Equivalent time at peak of a triangular spike anneal: a two-cell model

1. The statement and the conventions

A triangular spike anneal heats a wafer at a constant rate R_up to a peak temperature Tp and cools it at a constant rate R_down, with no dwell at the peak. Both rates are taken as positive numbers. Let a process run at a rate proportional to exp(−E/kT), where E is its activation energy, k is the Boltzmann constant and T is the absolute temperature. The statement to be shown is that the spike delivers the same integrated budget as a hold at Tp of duration

t_eq = (k Tp²/E) (1/R_up + 1/R_down),

to leading order in the small parameter

ε = k Tp/E.

The process here is a model of arsenic diffusion in silicon with an assumed activation energy E = 4.1 eV. The spike peaks at 1080 °C, with R_up = 250 K/s and R_down = 80 K/s. Both ramps span the interval from a base temperature T0 of 600 °C to the peak. Adding 273.15 K to the Celsius readings gives Tp = 1353.15 K and T0 = 873.15 K. Time t is counted from the peak, so heating has t < 0 and cooling has t > 0.

The plan has three steps. A model with two cells turns the budget into a final occupation. A ramp that is linear in 1/T then makes the formula for t_eq exact. Finally, the ramp that is linear in T is solved in closed form, and the difference between the two ramps gives the correction to t_eq.

2. Two cells and one atom

Place one arsenic atom in either of two neighbouring cells, left (L) and right (R). With one cell there is no transport, so two is the smallest number of cells that can show diffusion. The atom crosses in either direction at the same rate

Γ(T) = ν exp(−E/kT),

with an assumed prefactor ν = 10¹⁵ s⁻¹. Let p_L and p_R be the probabilities of finding the atom left and right, with p_L + p_R = 1. The rate equations are

dp_L/dt = −Γ p_L + Γ p_R,
dp_R/dt = +Γ p_L − Γ p_R.

Subtracting the second from the first gives one equation for the difference m = p_L − p_R:

dm/dt = −2 Γ(T(t)) m.

The atom starts on the left, so m = 1 at the start. Separating variables gives

m_final = exp(−2 ∫ Γ(T(t)) dt),   p_R = (1 − m_final)/2.

The temperature history enters through one number, the integral of Γ. A hold at Tp of duration t gives m = exp(−2 Γp t), where Γp = Γ(Tp). This falls strictly with t, so exactly one hold time at Tp reproduces the final state of a given spike. Call it t*. Equating the two exponents gives

t* = ∫ exp[−(E/k)(1/T(t) − 1/Tp)] dt.

The prefactor ν has cancelled. The equivalent time depends on E and on the temperature history, while the final occupation depends on ν as well.

3. A ramp for which the formula is exact

The exponent in t* is linear in 1/T. Choose a ramp that is linear in 1/T and has the prescribed slopes at the peak:

1/T(t) = 1/Tp + R |t|/Tp²,

with R = R_up for t < 0 and R = R_down for t > 0. Solving for the temperature gives T = Tp/(1 + R|t|/Tp). Its slope at the peak is +R_up on the heating side and −R_down on the cooling side, as for the triangular spike.

Let this ramp start at t → −∞ and end at t → +∞, where T tends to zero. The rate then becomes a pure exponential in time:

Γ = Γp exp(−|t|/τ),   τ = k Tp²/(E R).

Write τ_up and τ_down for the values of τ with R_up and R_down. The two-cell model now has a closed solution at every moment. During heating,

m(t) = exp[−2 Γp τ_up exp(t/τ_up)],   t ≤ 0,

and during cooling,

m(t) = exp{−2 Γp [τ_up + τ_down (1 − exp(−t/τ_down))]},   t ≥ 0.

Differentiating either line returns dm/dt = −2Γm. The two lines agree at t = 0, and the first tends to m = 1 at early times. Letting t → +∞ in the second line gives

m_final = exp[−2 Γp (τ_up + τ_down)].

Comparison with the hold, m = exp(−2 Γp t), shows that

t* = τ_up + τ_down = (k Tp²/E)(1/R_up + 1/R_down) = t_eq.

For this ramp the formula holds for every positive value of ε.

The numbers for the model are:

kTp²/E = 38.5 K
τ_up = 0.154 s
τ_down = 0.481 s
t_eq = 0.6350 s

The quantity kTp²/E is a temperature width. Dividing it by a ramp rate gives the time that this ramp contributes to the hold.

4. The linear ramp in closed form

The triangular spike has

T(t) = Tp + R_up t for t < 0,
T(t) = Tp − R_down t for t > 0,

down to T0 on both sides. On each side, time can be replaced by temperature through dt = dT/R, with T running from T0 to Tp. Both sides then contain the same integral:

t* = (1/R_up + 1/R_down) exp(E/kTp) ∫ exp(−E/kT) dT,   T from T0 to Tp.

An antiderivative of exp(−E/kT) is

J(T) = T exp(−E/kT) − (E/k) E₁(E/kT),

where E₁(z) is the exponential integral, the integral of exp(−s)/s over s from z to infinity. To check it, differentiate the two terms. The first gives exp(−E/kT) + (E/kT) exp(−E/kT). The second gives −(E/kT) exp(−E/kT). The sum is exp(−E/kT). Therefore

t* = (1/R_up + 1/R_down) exp(E/kTp) [J(Tp) − J(T0)].

This is the exact equivalent time of the triangular spike between T0 and Tp. For the model it is

t* = 0.6016 s,

compared with t_eq = 0.6350 s. The leading-order formula gives a hold that is longer than t* by 5.54 percent.

The sign of this difference follows from the ramps. With s = R|t|/Tp, the ramp of section 3 has T/Tp = 1/(1 + s), while the linear ramp has T/Tp = 1 − s. Since (1 − s)(1 + s) = 1 − s² ≤ 1, the linear ramp is never hotter than the other at the same time from the peak. Its budget is therefore the smaller one.

5. What the atom does

At the peak the crossing rate is Γp = 0.537 s⁻¹. The probability of finding the atom on the right after the anneal is:

Hold at Tp for t_eq: p_R = 0.2471
Ramp linear in 1/T: p_R = 0.2471
Triangular spike: p_R = 0.2378
Hold at Tp for t*: p_R = 0.2378

The first two entries are equal by the exact result of section 3. The last two are equal by the definition of t*. The difference between the pairs is the effect of replacing the triangular spike by the leading-order hold.

6. Comparison with the general statement

One change of variable puts both ramps into the same form. Define

u = (E/k)(1/T − 1/Tp).

Then u = 0 at the peak, and the rate is Γp exp(−u). Solving for T gives T = Tp/(1 + εu), so that

|dT| = (k Tp²/E) du/(1 + εu)².

Inserting this in the temperature integral gives, for the triangular spike,

t*/t_eq = g = ∫ exp(−u)/(1 + εu)² du,   u from 0 to U,

where U = (E/k)(1/T0 − 1/Tp). For the ramp linear in 1/T, time is proportional to u. The factor 1/(1 + εu)² is then replaced by 1, and the integral from zero to infinity equals 1. The whole difference between the exact model and the triangular spike is thus this one factor, together with the cut at U.

Bounds on the factor give bounds on the equivalent time. For εu ≥ 0, Taylor's theorem gives

1 − 2εu ≤ 1/(1 + εu)² ≤ 1 − 2εu + 3ε²u².

The integrals of exp(−u), u exp(−u) and u² exp(−u) from zero to infinity are 1, 1 and 2. Cutting the range at U removes a positive amount smaller than exp(−U). Hence

1 − 2ε − exp(−U) < t*/t_eq < 1 − 2ε + 6ε².

Now let ε → 0 at a fixed ratio T0/Tp < 1. Since U = (Tp/T0 − 1)/ε, U grows without bound and exp(−U) vanishes faster than any power of ε. Both bounds tend to 1. This proves the general statement, and it also gives the first correction:

t* = t_eq [1 − 2ε + O(ε²)].

For the model, ε = 0.02844 and U = 19.3. The part removed by starting and ending at T0 is smaller than 4.0 × 10⁻⁹ of t_eq. The bounds on t* are

0.5989 s < t* < 0.6020 s,

and the closed-form value 0.6016 s lies between them.

The approach to the limit can be followed by changing E at fixed Tp. With T0 → 0, the integral for g has the closed form

g = x [1 − x exp(x) E₁(x)],   x = 1/ε = E/kTp.

Three activation energies give:

E/2: ε = 0.05688, g = 0.9022, (1 − g)/ε = 1.72
E: ε = 0.02844, g = 0.9475, (1 − g)/ε = 1.85
2E: ε = 0.01422, g = 0.9727, (1 − g)/ε = 1.92

The last entry in each line approaches 2 as ε falls, which is the coefficient in the correction.

The curve of g bends upward from the line 1 − 2ε as ε grows, but it stays below the upper bound 1 − 2ε + 6ε². All three are plotted against ε for T0 → 0, together with the leading-order value 1. At the model's ε = 0.02844, marked by the vertical line, g is much closer to 1 − 2ε than to 1.

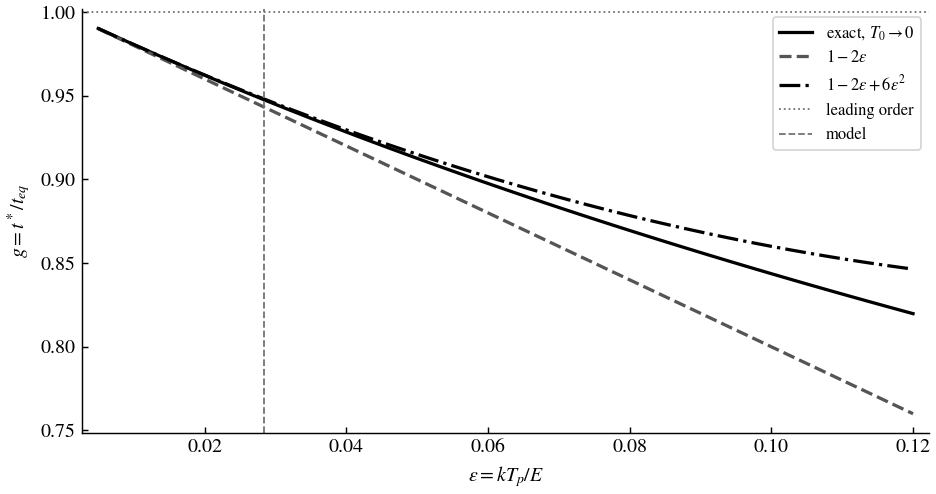

7. From two cells to a diffusion profile

The equivalent time does not depend on the number of cells. Let p be the list of occupations of any number of cells, and let every crossing rate carry the same factor Γ(T(t)). Then

dp/dt = Γ(T(t)) M p,

where the matrix M is constant in time. Introduce a new clock θ by dθ = Γ(T(t)) dt. The equation becomes dp/dθ = M p, with the solution p = exp(Mθ) p(0). At the end of the spike θ = Γp t*, which is also the value after a hold at Tp of duration t*. The full list of occupations is therefore the same in the two anneals.

The same step works for the diffusion equation

∂C/∂t = D(T(t)) ∂²C/∂z²,   D = D₀ exp(−E/kT),

where C is the arsenic concentration and z is the depth. The premises are that the temperature is uniform over the profile and that D does not depend on C, on z or on time except through T. With dθ = D dt the temperature history disappears from the equation. For the same initial profile and no flux through the boundaries, the spike and the hold of duration t* give the same final profile.

8. Using the result

Where the budget is collected. In the linear spike, the part with u < 3 lies within 106 K of the peak. It supplies 95.8 percent of the budget.

Which ramp to change. The two ramps contribute in the ratio (1/R_up) : (1/R_down), since they share the same temperature integral. In this model cooling supplies 75.8 percent of the equivalent time. Doubling R_up multiplies t* by 0.879, while doubling R_down multiplies it by 0.621. The slower ramp is the one whose doubling saves more time at the peak.

Adding a dwell. A dwell of duration t_h at Tp adds Γp t_h to the integral of Γ, so the total equivalent time is t_h + t*. For a dwell of 0.5 s the model gives 1.10 s, and the atom is then found on the right with probability 0.347.

Moving to another hold temperature. A hold at T1 has the same budget as the spike if Γ(T1) t1 = Γp t*. This gives

t1 = t* exp[(E/k)(1/T1 − 1/Tp)].

For T1 equal to 1000 °C the hold lasts t1 = 5.48 s. This conversion applies to a process with activation energy E. A second process with another activation energy has its own t* and its own exponential factor, so both must be evaluated again.

A short procedure follows from these results. Convert Tp to kelvin and compute ε = kTp/E. Compute t_eq from the two ramp rates at the peak. For a triangular spike, multiply by 1 − 2ε to include the first correction. The bounds of section 6 then state how far the corrected value can lie from t*.